# Trap energy from two measurements

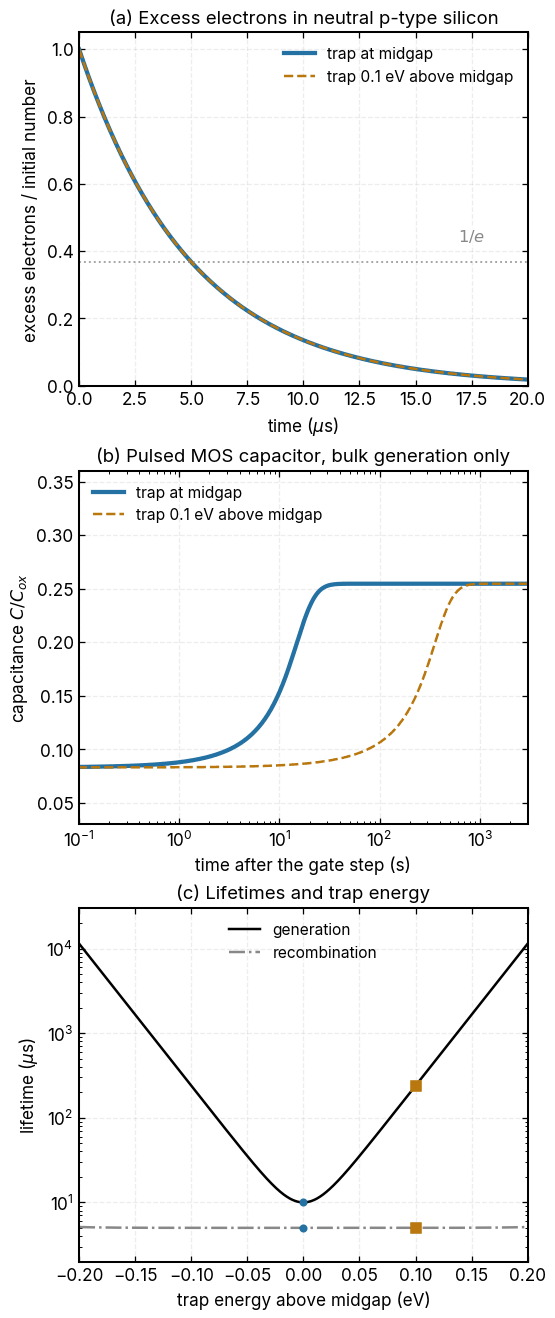

## Exercise

The curves are calculated for p-type silicon at 300 K with one kind of trap, which has equal capture lifetimes for electrons and holes.

In (a), a few extra electrons disappear by recombination in neutral silicon. In (b), a voltage step on the gate of a metal–oxide–silicon (MOS) capacitor leaves a layer almost empty of mobile carriers. Traps there slowly generate electrons, the layer shrinks, and the capacitance rises. The model assumes that, at a given layer width, the generation rate is inversely proportional to the generation lifetime $\tau_g$. It leaves out generation at surfaces.

A third capacitor differs from the two in (b) only in its trap energy. It reaches $C/C_{ox}=0.20$ after 150 s.

1. Find its generation lifetime.
2. What does this tell you about the trap energy?
3. Predict how long extra electrons in neutral silicon with this trap take to fall to $1/e$ of their initial number. What would measuring this time add to your answer to part 2?

## Solution

**1.** Equal capacitance means equal layer width. All the capacitors therefore pass through the same widths and need the same electrons, only at different rates. The time to reach any chosen capacitance is proportional to $\tau_g$.

In (b), the blue curve reaches 0.20 at about 15 s. In (c), the upper blue point gives $\tau_g=10\ \mu$s for that trap. Hence

$$\tau_g\approx 10\ \mu\text{s}\times\frac{150\ \text{s}}{15\ \text{s}}=100\ \mu\text{s}.$$

You can test the scaling on the orange curve: divide its time at 0.20 by the blue time, then compare the result with the ratio of the upper orange and blue markers in (c).

**2.** A horizontal line at $100\ \mu$s in (c) cuts the black curve twice, at about $-0.08$ eV and $+0.08$ eV. The recovery gives the trap's distance from midgap, but not the side.

To generate a pair, the trap must emit an electron to the conduction band and a hole to the valence band, in turn. Moving the level up speeds the first step and slows the second; moving it down does the reverse. Either way, the slower step holds up the cycle, and its waiting time grows exponentially with distance from midgap.

**3.** At both candidate energies, the grey line in (c) has practically the same height as at the marked points. The decay therefore follows the curves in (a), which cross the dotted line at about $5\ \mu$s. Measuring this time adds nothing about the trap energy: it neither selects a side nor reveals the distance from midgap.

It measures a different step. Neutral p-type silicon is full of holes, so a trap that has captured an electron soon receives a hole. The wait is for electron capture, which in this model does not depend on the trap energy. Recombination thus times a capture, while the capacitor's recovery times the emissions.